**1. What the symbols mean.** An electron at the conduction-band edge of GaN, normalised in a volume $\Omega$, is captured by a neutral deep centre. In the model the electron has no kinetic energy, and the two nondegenerate electronic states are coupled by a matrix element $V$ that does not depend on the nuclear coordinates. The lattice is harmonic, with the same frequencies in both states:

$$H_i=\sum_j\hbar\omega_j b_j^\dagger b_j,\qquad H_f=D^\dagger H_iD+\Delta G,\qquad D=\prod_jD_j(\sqrt{S_j}).$$

Here $D_j(\gamma)=\exp(\gamma b_j^\dagger-\gamma^*b_j)$ displaces mode $j$, the $S_j$ are Huang–Rhys factors, and $L=\sum_jS_j\hbar\omega_j$ is the reorganisation energy. Equal frequencies give equal vibrational entropies, so the offset $\Delta G$ of the minima is also the free-energy difference. For capture $\Delta G=-E_T$, where $E_T>0$ is the level depth. Since $|V|^2\propto1/\Omega$, we use $w=|V|^2\Omega$ and the capture coefficient $C=k\Omega$, where $k$ is the rate. All parameters are independent of temperature, and $\beta=1/k_BT$.

**2. Where $g(t)$ comes from.** Take second order in $V$ and a lattice in thermal equilibrium before capture. Writing the delta function of the golden rule as a Fourier integral and summing over final vibrational states gives

$$k=\frac{|V|^2}{\hbar^2}\int_{-\infty}^{\infty}\left\langle e^{iH_it/\hbar}e^{-iH_ft/\hbar}\right\rangle dt .$$

The operator in brackets equals $e^{-i\Delta Gt/\hbar}\prod_jD_j(-\sqrt{S_j}\,e^{i\omega_jt})D_j(\sqrt{S_j})$. For each mode, $D_j(\gamma)D_j(\gamma')=e^{i\,\mathrm{Im}(\gamma\gamma'^*)}D_j(\gamma+\gamma')$ and $\langle D_j(\gamma)\rangle=e^{-|\gamma|^2(n_j+1/2)}$, with $n_j=1/(e^{\beta\hbar\omega_j}-1)$. Hence

$$k=\frac{|V|^2}{\hbar^2}\int_{-\infty}^{\infty} e^{-i\Delta Gt/\hbar-g(t)}dt,\qquad g=\sum_jS_j\left[(2n_j+1)(1-\cos\omega_jt)+i\sin\omega_jt\right].\tag{1}$$

The integrand is the characteristic function of the transition energy. Its term linear in $t$ shows that the mean transition energy is $\Delta G+L$ at any temperature.

**3. Where the continuum is.** For a single mode $g$ is periodic, and (1) is a comb of delta functions at integer values of $\Delta G/\hbar\omega$. A smooth rate needs a further premise: the frequencies are spread widely enough that the revivals of the integrand dephase, and we keep its central peak.

**4. Detailed balance precedes the expansion.** Because $g$ is analytic, we may shift the contour to $t=\hbar\beta(\tau-i/2)$ with real $\tau$. With $x_j=\beta\hbar\omega_j/2$ and $2n_j+1=\coth x_j$,

$$k=\frac{\beta|V|^2}{\hbar}e^{-\beta\Delta G/2}\int e^{-i\beta\Delta G\tau-g}d\tau,\qquad g=\sum_jS_j\frac{\cosh x_j-\cos2x_j\tau}{\sinh x_j}.\tag{2}$$

Now $g$ is real and even in $\tau$, so the integral is even in $\Delta G$. It follows that $k(\Delta G)/k(-\Delta G)=e^{-\beta\Delta G}$.

**5. What "high temperature" has to mean.** Define $\lambda=\beta L$, $u=\Delta G/L$ and $x=\beta\hbar\bar\omega/2$, where $(\hbar\bar\omega)^2=\sum_jS_j(\hbar\omega_j)^3/L$. Expanding (2) for $x_j\ll1$ at fixed $L$ gives

$$g=\lambda q-\tfrac13\lambda x^2q^2+O(x_j^4),\qquad q=\tau^2+\tfrac14 .$$

The first term equals $iLt/\hbar+Lk_BTt^2/\hbar^2$, the classical expansion to order $t^2$. With this term the integral is Gaussian and yields the Marcus rate

$$k_M=\frac{2\pi}{\hbar}\frac{|V|^2}{\sqrt{4\pi Lk_BT}}\exp\left[-\frac{(\Delta G+L)^2}{4Lk_BT}\right].\tag{3}$$

The Gaussian weight has mean $-iu/2$ and variance $1/2\lambda$ in $\tau$. Averaging $\lambda x^2q^2/3$ with it gives $\ln(k/k_M)=\eta+O(x_j^4)$, where

$$\eta=x^2\left[\frac{\lambda(1-u^2)^2}{48}+\frac{1-3u^2}{12}+\frac1{4\lambda}\right].\tag{4}$$

Thus $k_BT\gg\hbar\omega_j$ does not suffice. Equation (3) also needs $|\eta|\ll1$, and $\eta$ contains a term proportional to $L/k_BT$.

**6. The inverse problem.** The following data are made for the exercise and describe no real defect.

| $T$ (K) | $C$ (cm³/s) |
|---|---|
| 300 | 1.7 × 10⁻¹¹ |
| 350 | 3.3 × 10⁻¹¹ |
| 400 | 4.8 × 10⁻¹¹ |
| 500 | 9.7 × 10⁻¹¹ |
| 600 | 1.4 × 10⁻¹⁰ |

Each $\ln C$ has the standard error $\sigma_y$ = 0.05, rounding included. The level depth is $E_T$ = 0.70 ± 0.02 eV. The normalised line shape for optical ionisation to the band edge, taken with a constant dipole element, has its mean at 2.2 ± 0.2 eV. All errors are independent. Find $L$ and $w$ with their errors.

**7. What the temperature dependence determines.** Equation (3) has the form

$$C=C_0\sqrt{\frac{T_0}{T}}\,e^{-\beta E_a},\qquad E_a=\frac{(L-E_T)^2}{4L},\qquad C_0=\frac w\hbar\sqrt{\frac{\pi}{Lk_BT_0}},\tag{5}$$

with the reference temperature $T_0$ = 400 K. The table therefore fixes two combinations of the three parameters $L$, $w$ and $E_T$.

Put $y_i=\ln(C_i\sqrt{T_i/T_0})$, with $C$ in cm³/s. Let bars denote means over the five points, and let $B=\sum_i(\beta_i-\bar\beta)^2$. Least squares gives

$$E_a=-\frac1B\sum_i(\beta_i-\bar\beta)\,y_i,\qquad \ln C_0=\bar y+\bar\beta E_a .\tag{6}$$

With $\bar\beta$ = 28.7 eV⁻¹ and $B$ = 237 eV⁻², the results are $E_a$ = 127.0 meV and $C_0$ = 2.0 × 10⁻⁹ cm³/s. The fit has $\chi^2$ = 1.8 for three degrees of freedom.

**8. One barrier, two lattices.** The expression for $E_a$ in (5) is a quadratic equation for $L$, with roots

$$L_\pm=\left(\sqrt{E_T+E_a}\pm\sqrt{E_a}\right)^2,\qquad L_+L_-=E_T^2 .$$

The root $L_+$ = 1.60 eV lies in the normal region, $L>E_T$. The root $L_-$ = 0.31 eV lies in the inverted region, $L<E_T$. With $w=\hbar C_0\sqrt{Lk_BT_0/\pi}$ both give the same curve $C(T)$, so more precise capture data cannot separate them within (3).

The optical datum does separate them. Ionisation has the offset $+E_T$ and the same $S_j$, so by comment 2 its mean energy is $E_T+L$. This is 2.30 eV for $L_+$, within one standard error of the datum, and 1.01 eV for $L_-$, more than five standard errors away. We select $L=L_+$, for which $u$ = −0.437 and $w$ = 0.18 eV² Å³.

The barrier $E_a$ of (5) is plotted against $L$ at fixed $E_T$ = 0.70 eV. It vanishes at $L=E_T$ and crosses the fitted value of 127.0 meV twice, at $L_-$ = 0.31 eV in the inverted region and at $L_+$ = 1.60 eV in the normal region. The optical datum alone gives $L$ = 1.5 ± 0.2 eV, close to the second crossing.

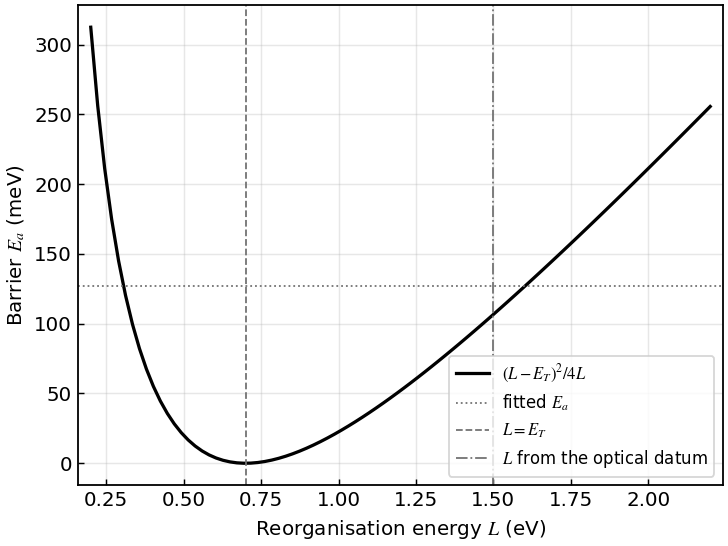

**9. How the errors carry through.** By (6), $\bar y$ and $E_a$ are linear in the $y_i$, with variances $\sigma_y^2/5$ and $\sigma_y^2/B$. Their covariance vanishes because $\sum_i(\beta_i-\bar\beta)=0$. Thus $\bar y$, $E_a$ and $E_T$ are uncorrelated variables, and the standard error of $E_a$ is 3.2 meV.

Differentiating (5) gives $dE_a=\tfrac14(1-u^2)\,dL-\tfrac12(1+u)\,dE_T$. Solving for $dL$ and using $d\ln w=d\ln C_0+dL/2L$ yields

$$dL=\frac{4\,dE_a}{1-u^2}+\frac{2\,dE_T}{1-u},\tag{7}$$

$$d\ln w=d\bar y+\left[\bar\beta+\frac{2}{L(1-u^2)}\right]dE_a+\frac{dE_T}{L(1-u)}.\tag{8}$$

To first order in the errors, the terms of each line add in quadrature:

| Source | Error in $L$ (meV) | Error in $\ln w$ |
|---|---|---|
| $\bar y$ | 0 | 0.022 |
| $E_a$ | 16.0 | 0.0981 |
| $E_T$ | 27.8 | 0.00869 |
| Total | 32.1 | 0.101 |

The result is $L$ = 1.60 ± 0.03 eV and $w$ = 0.176 ± 0.018 eV² Å³. The level depth contributes most to the error of $L$. The slope contributes most to the error of $w$, because $C_0$ is an extrapolation to $\beta=0$. The coefficient of $dE_a$ in (7) diverges as $u\to-1$, where the barrier vanishes and the two roots merge.

**10. The bias that the error bars omit.** The quantum correction is removed by replacing $y_i$ with $y_i-\eta_i$, where (4) is evaluated at the fitted $L$. By (6),

$$d\bar y=-\bar\eta,\qquad dE_a=\frac1B\sum_i(\beta_i-\bar\beta)\,\eta_i .$$

For an assumed $\hbar\bar\omega$ = 15 meV, (4) gives $\eta$ = 0.0745 at 300 K. Numerical integration of (2) over the central period of a single mode of that energy gives $\ln(k/k_M)$ = 0.0734. The correction raises $E_a$ by 3.3 meV and, through (7) and (8), raises $L$ by 16 meV and $\ln w$ by 0.064. The shifts of $L$ and $w$ are smaller than their standard errors.

Now set $\hbar\bar\omega=k_B\theta_D$, with the Debye temperature of GaN, $\theta_D$ = 600 K (compiled value, Ioffe Institute). At 300 K this gives $x$ = 1.0 and $\eta$ = 0.89, more than ten times $\sigma_y$, and the conditions of comment 5 are not met. The inferred $L$ and $w$ are therefore those of a model centre coupled to modes well below the Debye energy.